# Solution: does the attempt frequency equal $v/2w$?

**Question.** A heavy-hole level lies in a SiGe well of width $w$ between two Si barriers of thickness $b$, with SiGe outside. Near resonance

$$T(E)=\frac{\Gamma_L\Gamma_R}{(E-E_0)^2+(\Gamma/2)^2},\qquad \Gamma_i=\hbar\nu T_i,\quad \Gamma=\Gamma_L+\Gamma_R .$$

Find where $\nu=v/2w$ assumes energy-independent reflection phases, derive the correction, and evaluate it.

**Conventions.** Hole energy $E$ is positive into the valence band, measured from the heavy-hole edge of the SiGe. One parabolic band of mass $m$ serves all layers, the barrier height is $U>E$, and the time factor is $e^{-iEt/\hbar}$. Then $k=\sqrt{2mE}/\hbar$, $\kappa=\sqrt{2m(U-E)}/\hbar$ and $v=\hbar k/m$.

## (a) Where the assumption enters

Let $T_i$ and $R_i=1-T_i$ be the single-barrier probabilities, $\rho=\sqrt{R_LR_R}$, and $\theta$ the round-trip phase. Summing the amplitudes $\rho^n e^{in\theta}$ of all round trips gives

$$T=\frac{T_LT_R}{(1-\rho)^2+4\rho\sin^2(\theta/2)} .$$

For $T_i\ll1$, $1-\rho\approx(T_L+T_R)/2$. Near $\theta=2\pi n$, with $T_i$ constant and $\theta-2\pi n\approx\theta'(E-E_0)$, where $\theta'=d\theta/dE$ at $E_0$, this becomes the stated formula with

$$\nu=\frac{1}{\hbar\,\theta'} .$$

The phase is $\theta=2kw+\phi_L+\phi_R$. Dropping $d\phi_i/dE$ leaves $\theta'=2w/\hbar v$, hence $\nu=v/2w$. This is the step in question.

## (b) The correction

For $e^{-2\kappa b}\ll1$, take the reflection phase of an infinitely thick barrier. Matching $\psi$ and $\psi'$ at its face gives

$$r=\frac{k-i\kappa}{k+i\kappa},\qquad \phi_i=-2\arctan\frac{\kappa}{k}.$$

With $dk/dE=1/\hbar v$ and $d\kappa/dE=-k/(\kappa\hbar v)$, each barrier adds $d\phi_i/dE=2/(\hbar v\kappa)$. Therefore

$$\theta'=\frac{2}{\hbar v}\left(w+\frac{2}{\kappa}\right),\qquad \nu=\frac{v}{2w}\,\frac{1}{1+2/(\kappa w)}=\frac{v}{2w}\left(1-\frac{2}{\kappa w}+\dots\right).$$

At fixed $E_0$ and $T_i$, $\Gamma$ and the area $2\pi\Gamma_L\Gamma_R/\Gamma$ shrink by this factor, the lifetime $\hbar/\Gamma$ grows by its inverse, and the peak height $4\Gamma_L\Gamma_R/\Gamma^2$ is unchanged.

## (c) Size for the heavy-hole level

Assumed model parameters: $m=$ 0.28 $m_e$, $U=$ 0.2 eV, $w=$ 3 nm, $b=$ 4 nm.

The lowest level satisfies $kw=2\arctan(\kappa/k)$, so $E_0=$ 59.6 meV and $1/\kappa=$ 0.985 nm. Each barrier transmits

$$T_i=\left[1+\frac{(k^2+\kappa^2)^2}{4k^2\kappa^2}\sinh^2\kappa b\right]^{-1},$$

which is 9.91 × 10⁻⁴.

| | $\nu=v/2w$ | corrected |
|---|---|---|
| $\Gamma$ (meV) | 0.0595 | 0.0359 |
| $\hbar/\Gamma$ (ps) | 11.1 | 18.3 |

The first-order term alone would lower $\Gamma$ by 65.6 %. The unexpanded factor lowers it by 39.6 %, and is the one to use here.

**Check.** Let $M$ carry $(\psi,\psi')$ across the whole stack. Mirror symmetry and $\det M=1$ give

$$T=\frac{1}{1+g^2},\qquad g=\frac12\left(kM_{12}+\frac{M_{21}}{k}\right).$$

The half-maximum points $g=\pm1$ lie 0.0359 meV apart, within 1 % of the corrected $\Gamma$.

The check of $\Gamma$ against the whole stack is shown here as $T$ against energy, each curve centred on its own peak, for $m=$ 0.28 $m_e$, $U=$ 0.2 eV, $w=$ 3 nm and $b=$ 4 nm. The resonance formula with the corrected $\nu$ follows the curve of the whole stack, while $\nu=v/2w$ gives a line that is too broad.

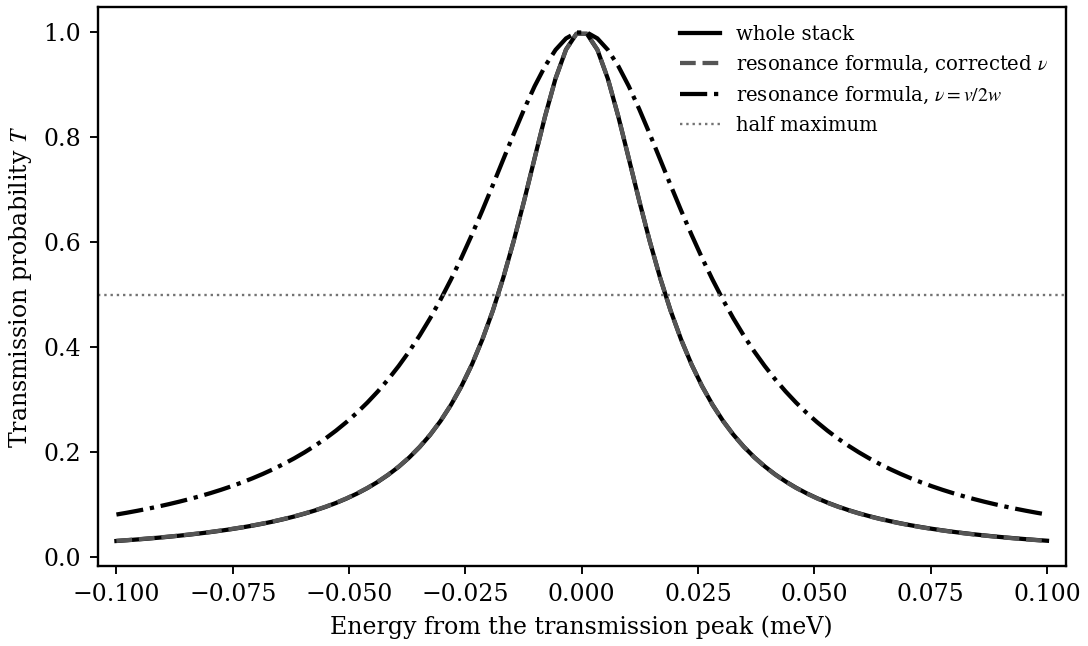

**Answer:** the reflection phases replace $w$ by $w+2/\kappa$ in the attempt frequency, and in this model the level is narrower by the factor 0.604.